# Pairs of beam radii with equal transit linewidth

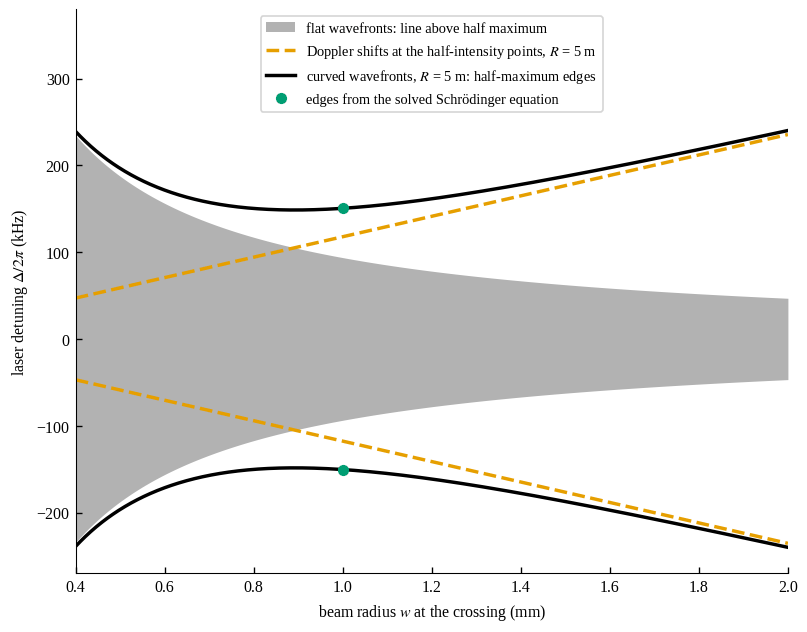

An atom crosses a Gaussian laser beam at right angles with speed $v$. The field falls to $1/e$ at radius $w$, and the wavefronts there have radius of curvature $R>0$. The light is weak and the upper state does not decay during the passage. The model values are $v=500$ m/s, wavelength $\lambda=500$ nm and $R=5$ m.

**Claim.** At fixed $R$, the radii $w$ and $\lambda R/(\pi w)$ give the same linewidth. The narrowest line occurs where the two radii coincide.

**1. Finite passage: the grey band.** With flat wavefronts, only the rise and fall of the field broadens the line. The upper edge of the band is the half width at half maximum,

$$t=\frac{\sqrt{2\ln 2}}{2\pi}\,\frac{v}{w}.$$

**2. Curvature: the dashed lines.** A curved wavefront is tilted in opposite senses on the two sides of the axis, so the atom sees opposite Doppler shifts. At the half-intensity points their magnitude is

$$d=\frac{\sqrt{2\ln 2}}{2}\,\frac{vw}{\lambda R}.$$

One contribution falls as $1/w$ and the other rises as $w$. Their product therefore does not depend on $w$:

$$td=c^2,\qquad c^2=\frac{\ln 2}{2\pi}\,\frac{v^2}{\lambda R}.$$

They are equal, $t=d=c$, at $w_*=\sqrt{\lambda R/\pi}$. This is where the upper dashed line leaves the grey band.

**3. Both together: the black curves.** Changes of amplitude and of phase contribute separately to the variance of the detuning, and the line stays Gaussian. The half width $h$ therefore obeys $h^2=t^2+d^2$. In terms of $q=w/w_*$, we have $t=c/q$ and $d=cq$, so

$$h^2=c^2\left(q^2+\frac{1}{q^2}\right)=2c^2+(d-t)^2.$$

The first form is unchanged by $q\to1/q$, which exchanges $t$ and $d$. This proves the pairing, since $w_*^2/w=\lambda R/(\pi w)$. The second form is smallest at $t=d$, where $h=\sqrt2\,c$. $\square$

## Test on the figure

**The sum.** At $w=1$ mm the formulas give $t=93.7$ kHz and $d=117.7$ kHz, hence $h=150.4$ kHz. The teal points come from solving the Schrödinger equation at this radius, without using the sum of squares. Compare the upper one with this value.

**The minimum.** Read the detuning at which the upper dashed line leaves the grey band and multiply it by $\sqrt2$. The product should be the height of the black curve directly above, and the curve should be level there.

**The pairing.** For the left edge of the plot, $w=0.4$ mm, the partner radius is

$$\frac{\lambda R}{\pi w}=\frac{0.796\ \text{mm}^2}{0.4\ \text{mm}}=1.99\ \text{mm},$$

almost exactly the right edge. Compare the heights of the upper black curve at the two ends. Then compare what lies beneath it: the grey edge and the dashed line have exchanged values. A line made almost entirely by the short passage has the same width as one made almost entirely by Doppler shifts.

## What the pairs are

The equality has a direct meaning in a freely propagating beam. The atom's line records the beam's distribution of transverse wave numbers along the flight direction. Propagation leaves that distribution unchanged, so the linewidth depends on the waist radius $w_0$, not on where the atom crosses.

At distance $z$ from the waist,

$$R=z+\frac{z_R^2}{z},\qquad z_R=\frac{\pi w_0^2}{\lambda}.$$

A given $R>2z_R$ therefore occurs at two distances, with $z_1z_2=z_R^2$ and $z_1+z_2=R$. These are the paired points on the black curve: **one beam, crossed at two places**. For the pair starting at $w=0.4$ mm, the waist is $0.392$ mm and the crossings lie $0.19$ m and $4.81$ m from it.

At the minimum of the black curve the two crossings merge at $z=z_R=R/2$. No free Gaussian beam with a larger waist can have wavefronts of this curvature, which is why no choice of $w$ at this $R$ gives a narrower line.